\section*{The Chirikov overlap criterion for a laser-kicked rotor}

A periodic force locks a rotor to its rhythm within certain ranges of angular momentum, called resonances. The Chirikov criterion compares the widths of these ranges with their spacing, to estimate the driving strength at which the rotor can pass from one to the next and take up energy without bound. At each question below, write down your answer before reading on.

\subsection*{1. Premises}

We use SI units and four premises about the molecule and the light.

\begin{itemize}
\item[P1.] The molecule is modelled as a classical rigid rotor turning in a fixed plane. Two point masses $m$ at a distance $d$ give the moment of inertia $I=md^2/2$. The axis makes an angle $\theta$ with a fixed direction in the plane, and $L$ is the conjugate angular momentum.
\item[P2.] The rotor has no permanent dipole. Its induced dipole is linear in the field, with constant polarisabilities $\alpha_\parallel$ along the axis and $\alpha_\perp$ across it, and $\Delta\alpha=\alpha_\parallel-\alpha_\perp>0$.
\item[P3.] The field $E(t)=\mathcal{E}(t)\cos\omega t$ is polarised along $\theta=0$. The interaction is replaced by its average over one optical period, taken at fixed $\theta$ and fixed envelope $\mathcal{E}$.
\item[P4.] Identical pulses arrive at the times $t=nT$, with $n$ an integer, and are treated as instantaneous. Each has the fluence (energy per unit area) $\Phi=\frac12\varepsilon_0c\int\mathcal{E}^2\,dt$, where the integral covers one pulse.
\end{itemize}

Two further premises, P5 and P6, define the overlap method and are stated where they enter.

\subsection*{2. From the pulses to a map}

\begin{quote}
\textbf{Predict.} Turning the rotor end over end leaves its polarisability unchanged. What is the lowest harmonic of $\theta$ that the interaction can contain?
\end{quote}

The interaction must have period $\pi$, so the lowest harmonic is the second. The field has components $E\cos\theta$ along the axis and $E\sin\theta$ across it, and a linearly induced dipole has the energy $-\frac12E^2(\alpha_\parallel\cos^2\theta+\alpha_\perp\sin^2\theta)$. The average of $\cos^2\omega t$ is $1/2$. With the double-angle formulas, the averaged energy is
\begin{equation}
U=-\frac18\,\Delta\alpha\,\mathcal{E}^2\cos2\theta-\frac18\,(\alpha_\parallel+\alpha_\perp)\,\mathcal{E}^2 .
\end{equation}
The last term exerts no torque, and we drop it. By P4, $\mathcal{E}^2=(2\Phi/\varepsilon_0c)\sum_n\delta(t-nT)$, so the Hamiltonian is
\begin{equation}\label{eq:H}
H=\frac{L^2}{2I}-\kappa\cos2\theta\sum_n\delta(t-nT),\qquad
\kappa=\frac{\Delta\alpha\,\Phi}{4\varepsilon_0c}.
\end{equation}
The kick strength $\kappa$ has the dimension of an angular momentum. Hamilton's equations read
\begin{equation}
\frac{d\theta}{dt}=\frac{L}{I},\qquad
\frac{dL}{dt}=-2\kappa\sin2\theta\sum_n\delta(t-nT).
\end{equation}

\begin{quote}
\textbf{Predict.} These equations contain $I$, $T$ and $\kappa$. How many parameters remain after the variables are made dimensionless?
\end{quote}

One remains. Define
\begin{equation}\label{eq:scale}
x=2\theta,\qquad p=\frac{2TL}{I},\qquad \tau=\frac{t}{T},\qquad
K=\frac{4\kappa T}{I}=\frac{\Delta\alpha\,\Phi\,T}{\varepsilon_0cI}.
\end{equation}
Since $\delta(t-nT)=\delta(\tau-n)/T$, the equations of motion become $dx/d\tau=p$ and $dp/d\tau=-K\sin x\sum_n\delta(\tau-n)$. They follow from the dimensionless Hamiltonian
\begin{equation}\label{eq:h}
h=\frac{p^2}{2}-K\cos x\sum_n\delta(\tau-n).
\end{equation}
We identify $x$ with $x+2\pi$, so that phase space is a cylinder with $p$ along its axis.

Let $(x_n,p_n)$ be the state just before kick $n$. During the kick $p$ stays finite, so $x$ does not change, while $p$ jumps by $-K\sin x_n$. Between kicks $p$ is constant and $x$ advances for one unit of time. Hence
\begin{equation}\label{eq:map}
p_{n+1}=p_n-K\sin x_n,\qquad x_{n+1}=x_n+p_{n+1}.
\end{equation}
This is the \emph{standard map}. Moving the origin of $x$ by $\pi$ gives the equivalent form with $+K\sin x_n$.

The map has the continuous inverse $x_n=x_{n+1}-p_{n+1}$, $p_n=p_{n+1}+K\sin x_n$. Its Jacobian matrix is
\begin{equation}\label{eq:jac}
D=\frac{\partial(x_{n+1},p_{n+1})}{\partial(x_n,p_n)}=
\begin{pmatrix}1-K\cos x_n&1\\-K\cos x_n&1\end{pmatrix}.
\end{equation}
We shall need three properties. First, $\det D=1$, so the map preserves area and orientation. Second, $\partial x_{n+1}/\partial p_n=1$: raising $p_n$ advances the next angle, which is the \emph{twist} property. Third, the signed area between a circle of constant $p$ and its image is
\begin{equation}
\int_0^{2\pi}(p-K\sin x)(1-K\cos x)\,dx-2\pi p=0,
\end{equation}
so the map has \emph{zero net flux} along the cylinder.

\subsection*{3. What blocks the flow of energy}

At $K=0$ each circle of constant $p$ is mapped onto itself. For any $K$, call a closed curve a \emph{barrier} if it winds once round the cylinder, does not cross itself, and is mapped onto itself.

\begin{quote}
\textbf{Predict.} Suppose that a single barrier exists. Can a rotor that starts above it gain unlimited energy?
\end{quote}

It cannot. A barrier divides the cylinder into two sides. The map and its inverse are continuous, so the map either preserves the two sides or exchanges them. It changes $p$ by at most $K$, so points far below the barrier stay below, and the sides are preserved. No orbit crosses a barrier.

Now add $2\pi$ to $p_n$ in Eq.~\eqref{eq:map}. This adds $2\pi$ to $p_{n+1}$ and leaves $x_{n+1}$ unchanged on the cylinder. A barrier shifted by any multiple of $2\pi$ in $p$ is therefore another barrier. Every orbit is caught between two such copies, and its energy $L^2/2I=Ip^2/8T^2$ is bounded for all time.

Moser's twist theorem applies to a sufficiently small analytic perturbation of the $K=0$ map that preserves area and has zero net flux. It states that barriers survive such a perturbation. Energy is thus confined at sufficiently small $K$. By convention, we speak of \emph{global chaos} when no barrier is left. Our aim is to estimate the value of $K$ needed for this.

\subsection*{4. Locating the resonances}

\begin{quote}
\textbf{Predict.} At which rates of rotation does every pulse find the rotor in the same alignment?
\end{quote}

The rotor must make a whole number of half-turns between pulses. To see this in the Hamiltonian, expand the pulse train in a Fourier series. It has period one and all its Fourier coefficients equal one, so, as distributions,
\begin{equation}
\sum_n\delta(\tau-n)=\sum_{k=-\infty}^{\infty}\cos2\pi k\tau .
\end{equation}
In $\cos(x-2\pi k\tau)=\cos x\cos2\pi k\tau+\sin x\sin2\pi k\tau$ the sine terms cancel between $k$ and $-k$. Equation~\eqref{eq:h} therefore becomes
\begin{equation}\label{eq:waves}
h=\frac{p^2}{2}-K\sum_{k=-\infty}^{\infty}\cos(x-2\pi k\tau).
\end{equation}
The kicks are equivalent to a set of travelling waves of equal amplitude. In free rotation the phase of wave $k$ changes at the rate $p-2\pi k$. It is stationary at the \emph{resonance}
\begin{equation}\label{eq:pk}
p_k=2\pi k,\qquad\text{that is,}\qquad L_k=\frac{\pi kI}{T}.
\end{equation}
From here on the subscript $k$ labels resonances, while $n$ counts kicks. At $L_k$ the angle $\theta$ advances by $k\pi$ per period, as predicted. Adjacent resonances are $2\pi$ apart in $p$.

\subsection*{5. The width of one resonance}

The next steps hold for a wider class of Hamiltonians,
\begin{equation}\label{eq:general}
h=h_0(p)-\sum_kV_k\cos(x-\Omega_k\tau),
\end{equation}
with constant amplitudes $V_k>0$, frequencies $\Omega_k$ that increase with $k$, and $h_0''>0$. Resonance $k$ lies where the free frequency matches that of the wave, $h_0'(p_k)=\Omega_k$. We write $G_k=h_0''(p_k)$ for the rate at which the free frequency changes with $p$ there. For the rotor, $V_k=K$, $\Omega_k=2\pi k$ and $G_k=1$.

\begin{itemize}
\item[P5.] Near $p_k$ we keep wave $k$, drop the other waves, and expand $h_0$ to second order in $p-p_k$. This is the \emph{isolated-resonance} premise.
\end{itemize}

\begin{quote}
\textbf{Predict.} Ride along with wave $k$. Which elementary mechanical system do you see, and how does the range of trapped momenta grow with $V_k$?
\end{quote}

Put $\psi=x-\Omega_k\tau$ and $P=p-p_k$. Under P5, $dx/d\tau=\Omega_k+G_kP$, and so
\begin{equation}
\frac{d\psi}{d\tau}=G_kP,\qquad \frac{dP}{d\tau}=-V_k\sin\psi .
\end{equation}
These are the equations of a pendulum. They conserve
\begin{equation}\label{eq:pend}
h_{\mathrm r}=\frac12G_kP^2-V_k\cos\psi ,
\end{equation}
because $dh_{\mathrm r}/d\tau=-G_kPV_k\sin\psi+V_k\sin\psi\,G_kP=0$.

The stable equilibrium is at $\psi=0$, $P=0$, where $h_{\mathrm r}=-V_k$. The unstable one is at $\psi=\pm\pi$, $P=0$, where $h_{\mathrm r}=V_k$. For $h_{\mathrm r}>V_k$ the momentum $P$ never vanishes, and the phase slips steadily past the wave. For $h_{\mathrm r}<V_k$ the phase cannot reach $\pm\pi$ and remains bounded. In this second case the long-time average of $dx/d\tau$ equals $\Omega_k$: the motion is locked to the wave. The locked region is called the \emph{island} of resonance $k$.

The boundary of the island is the separatrix $h_{\mathrm r}=V_k$. On it $\frac12G_kP^2=V_k(1+\cos\psi)=2V_k\cos^2(\psi/2)$, which gives
\begin{equation}\label{eq:width}
P=\pm w_k\cos\frac{\psi}{2},\qquad w_k=2\sqrt{\frac{V_k}{G_k}},\qquad -\pi\le\psi\le\pi .
\end{equation}
The island is widest at $\psi=0$, where it extends by the \emph{half-width} $w_k$ to either side of $p_k$. The square root arises because a kinetic term quadratic in $P$ balances a potential well of depth $2V_k$. For the rotor every island has the half-width $w=2\sqrt K$.

\subsection*{6. The overlap criterion}

\begin{quote}
\textbf{Predict.} The islands widen as the amplitudes grow, while their centres stay fixed. At what point does P5 contradict itself?
\end{quote}

It does so when two islands share a region. The widest parts of islands $k$ and $k+1$ lie at $x=\Omega_k\tau$ and $x=\Omega_{k+1}\tau$. They move at different speeds and therefore line up periodically; for the rotor this happens at each integer $\tau$. At such a moment the lower island reaches up to $p_k+w_k$, and the upper one reaches down to $p_{k+1}-w_{k+1}$. Define the overlap parameter
\begin{equation}\label{eq:s}
s=\frac{w_k+w_{k+1}}{p_{k+1}-p_k}.
\end{equation}
For $s>1$ there are initial states inside both islands. Applied to wave $k$, P5 gives such a state the mean velocity $\Omega_k$. Applied to wave $k+1$, it gives the same state the mean velocity $\Omega_{k+1}$. Both cannot be true, so the resonances cannot be treated as isolated. Chirikov's criterion adopts this breakdown as its estimate of the threshold.

\begin{itemize}
\item[P6.] Orbits are taken to pass between two adjacent resonances once the sum of their half-widths, computed from P5, reaches their spacing. Global chaos is taken to set in when this holds for every adjacent pair.
\end{itemize}

With Eq.~\eqref{eq:width}, the \emph{Chirikov overlap criterion} $s\ge1$ reads
\begin{equation}\label{eq:chirikov}
\boxed{\;2\sqrt{\frac{V_k}{G_k}}+2\sqrt{\frac{V_{k+1}}{G_{k+1}}}\;\ge\;p_{k+1}-p_k\;}
\end{equation}

\begin{quote}
\textbf{Predict.} Insert the values for the rotor. At which $K$ do the islands touch, and does one pair touch before the others?
\end{quote}

The widths and spacings do not depend on $k$, so all pairs touch together. The condition is $2\sqrt K+2\sqrt K=2\pi$, and therefore
\begin{equation}\label{eq:Kov}
s=\frac{2\sqrt K}{\pi},\qquad K_{\mathrm{ov}}=\frac{\pi^2}{4}=2.47.
\end{equation}
Equation~\eqref{eq:scale} converts the half-width, the spacing and the threshold to laboratory quantities:
\begin{equation}\label{eq:lab}
w_L=\frac{I\sqrt K}{T}=2\sqrt{\frac{\kappa I}{T}},\qquad
\Delta L=\frac{\pi I}{T},\qquad
\Phi_{\mathrm{ov}}=\frac{\pi^2\varepsilon_0cI}{4\,\Delta\alpha\,T}.
\end{equation}
At fixed fluence, a longer period narrows the islands as $T^{-1/2}$ but reduces their spacing as $T^{-1}$. Pulses that are further apart therefore reach overlap at a lower fluence.

\subsection*{7. Testing the criterion against the map}

Equation~\eqref{eq:Kov} marks the onset of global chaos by the postulate P6. We now return to the map itself and examine its barriers without using P5 or P6.

\begin{quote}
\textbf{Predict.} Can a barrier still exist at $K=K_{\mathrm{ov}}$, or have all barriers gone before the islands touch?
\end{quote}

We use Birkhoff's graph theorem. It applies to a continuously differentiable twist map of the cylinder that preserves area, orientation and the two ends. It states that any barrier is the graph $p=f(x)$ of a periodic Lipschitz function, that is, a function whose chords have bounded slopes. Sections 2 and 3 established these conditions for the standard map.

Suppose that a barrier exists at some $K>0$, and let $x$ run over the whole real line. By Eq.~\eqref{eq:map}, a point on the barrier with angle $x$ has the next angle $g(x)=x+f(x)-K\sin x$. By the inverse map, its previous angle is $g^{-1}(x)=x-f(x)$. Adding the two eliminates the unknown function $f$:
\begin{equation}\label{eq:g}
g(x)+g^{-1}(x)=2x-K\sin x .
\end{equation}
The function $g$ is continuous and one-to-one, and $g(x+2\pi)=g(x)+2\pi$. It is therefore strictly increasing, and so is $g^{-1}$.

\begin{quote}
\textbf{Predict.} The left side of Eq.~\eqref{eq:g} increases with $x$. What does this require of $K$?
\end{quote}

The right side has the slope $2-K$ at $x=0$, so a barrier requires $K\le2$. This is already below $K_{\mathrm{ov}}$, and we can sharpen it.

For any $x<y$, let $a$ and $b$ be the slopes of the chords of $g$ and $g^{-1}$ between $x$ and $y$. Equation~\eqref{eq:g} gives
\begin{equation}\label{eq:chord}
a+b=2-K\,\frac{\sin y-\sin x}{y-x}.
\end{equation}
Let $M$ be the least upper bound of all chord slopes of both functions. It is finite because $f$ is Lipschitz. Each chord of one function is the mirror image of a chord of the other and has the reciprocal slope. Hence $a$ and $b$ lie between $1/M$ and $M$.

The quotient in Eq.~\eqref{eq:chord} tends to $1$ as $x$ and $y$ tend to zero. Since $a+b\ge2/M$, it follows that $2-K\ge2/M$. The quotient is also never below $-1$, so $a+b\le2+K$. Each of $a$ and $b$ is then at most $2+K-1/M$, and the same holds for their least upper bound $M$. We have found that $K<2$ and
\begin{equation}
M\ge\frac{2}{2-K}>1,\qquad M+\frac1M\le2+K .
\end{equation}
The function $M+1/M$ increases for $M>1$, so we may insert the lower bound on $M$ into the second inequality:
\begin{equation}
0\ge\frac{2}{2-K}+\frac{2-K}{2}-(2+K)=\frac32\,\frac{K}{2-K}\left(K-\frac43\right) .
\end{equation}
For $0<K<2$ this requires $K\le4/3$. The standard map therefore has no barrier when
\begin{equation}\label{eq:bound}
K>\frac43,\qquad\text{equivalently}\qquad s>\frac{4}{\pi\sqrt3}=0.735.
\end{equation}

This answers the first question of the section. For the kicked rotor, overlap is sufficient for global chaos but is not necessary. The last barrier disappears at some $K\le4/3$, so $K_{\mathrm{ov}}$ exceeds the threshold by a factor of at least $3\pi^2/16=1.85$.

The consequence for energy flow follows from Birkhoff's instability theorem. If a twist map of the above kind has zero net flux and no barrier, then for any two levels of $p$ some orbit passes from below the lower level to above the upper one. For $K>4/3$, and in particular at overlap, there are thus orbits that cross any prescribed number of resonances.

\begin{quote}
\textbf{Predict.} Does global chaos mean that every orbit wanders from resonance to resonance?
\end{quote}

It does not. The points $x=0$, $p=2\pi k$ are fixed points of the map on the cylinder for every $K$. There Eq.~\eqref{eq:jac} has trace $2-K$ and determinant one, so its eigenvalues obey
\begin{equation}
\lambda^2-(2-K)\lambda+1=0 .
\end{equation}
For $0<K<4$ the roots are a complex-conjugate pair of modulus one. Since $K_{\mathrm{ov}}<4$, these island centres are still linearly stable when the islands touch. A rotor placed on one of them keeps its energy for all time, although no barrier remains.

\subsection*{8. Numerical illustration: a model of laser-pulsed N$_2$}

Take two masses of 14 amu at an assumed separation of 110 pm. Write $\Delta\alpha=4\pi\varepsilon_0v$, with an assumed polarisability volume $v=0.7$~\AA$^3$. Let the pulses arrive every 0.5 ps. The results below belong to this classical planar model under P1--P4, and $\hbar$ serves as a unit of angular momentum.

The moment of inertia is $I=8.47$ amu\,\AA$^2$. By Eq.~\eqref{eq:lab}, the resonances are spaced by $\Delta L=8.38\,\hbar$. The resonance $k=1$ lies at the rotational energy $\pi^2I/2T^2=17.3$ meV, and resonance $k$ lies at $k^2$ times this energy. In terms of $v$, Eqs.~\eqref{eq:scale} and \eqref{eq:lab} become
\begin{equation}
K=\frac{4\pi v\,\Phi\,T}{cI},\qquad
\Phi_{\mathrm{ov}}=\frac{\pi cI}{16\,vT}=2.37\ \mathrm{J\,cm^{-2}} .
\end{equation}
The bound $K=4/3$ corresponds to the fluence $cI/(3\pi vT)=1.28$ J\,cm$^{-2}$.

\begin{quote}
\textbf{Predict.} Consider fluences of 0.5, 1.5 and 3.0 J\,cm$^{-2}$. For which of them do the islands overlap, and for which have we proved that no barrier exists?
\end{quote}

\begin{center}
\begin{tabular}{cccc}
\hline
$\Phi$ (J\,cm$^{-2}$) & $K$ & $w_L/\hbar$ & $s=2w_L/\Delta L$\\
\hline
0.5 & 0.522 & 1.93 & 0.460\\
1.5 & 1.56 & 3.34 & 0.796\\
3.0 & 3.13 & 4.72 & 1.13\\
\hline
\end{tabular}
\end{center}

At the lowest fluence the islands are separate and $K<4/3$. The overlap criterion predicts confinement, and Eq.~\eqref{eq:bound} leaves the question open. At the middle fluence the islands are still separate, but $K>4/3$, so no barrier exists although the criterion is not yet met. At the highest fluence the two half-widths add up to $9.44\,\hbar$, which exceeds the spacing of $8.38\,\hbar$. Here the criterion and the proof agree: no barrier remains, and the pulse train can carry the model rotor across any prescribed number of resonances.

The fluence $\Phi$ is varied in the figure, which shows the upper edge $L_1+w_L$ of island $k=1$ and the lower edge $L_2-w_L$ of island $k=2$, computed from P5 for the model molecule at the fixed period $T=0.5$ ps. Each edge moves away from its resonance as $\sqrt{\Phi}$, and the two meet at $\Phi_{\mathrm{ov}}=2.37$ J\,cm$^{-2}$, where $s=1$. Barriers are already excluded above 1.28 J\,cm$^{-2}$, where $K=4/3$ and the edges are still $2.22\,\hbar$ apart.

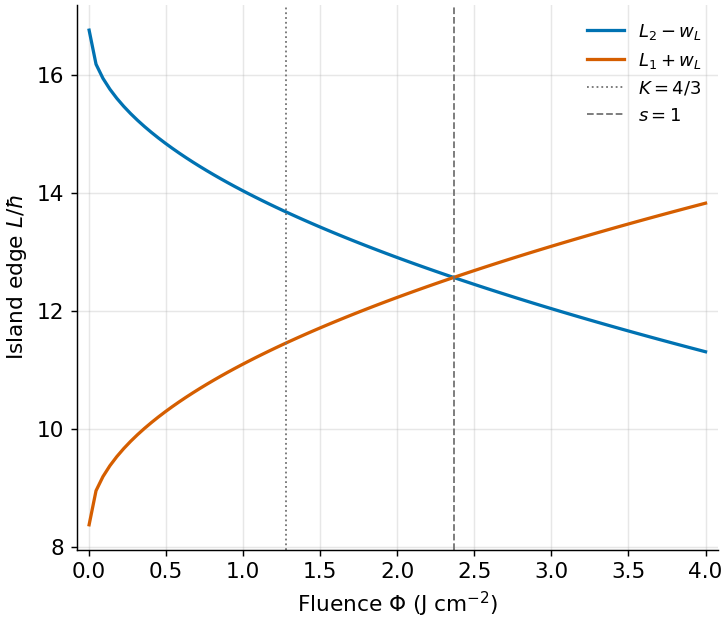

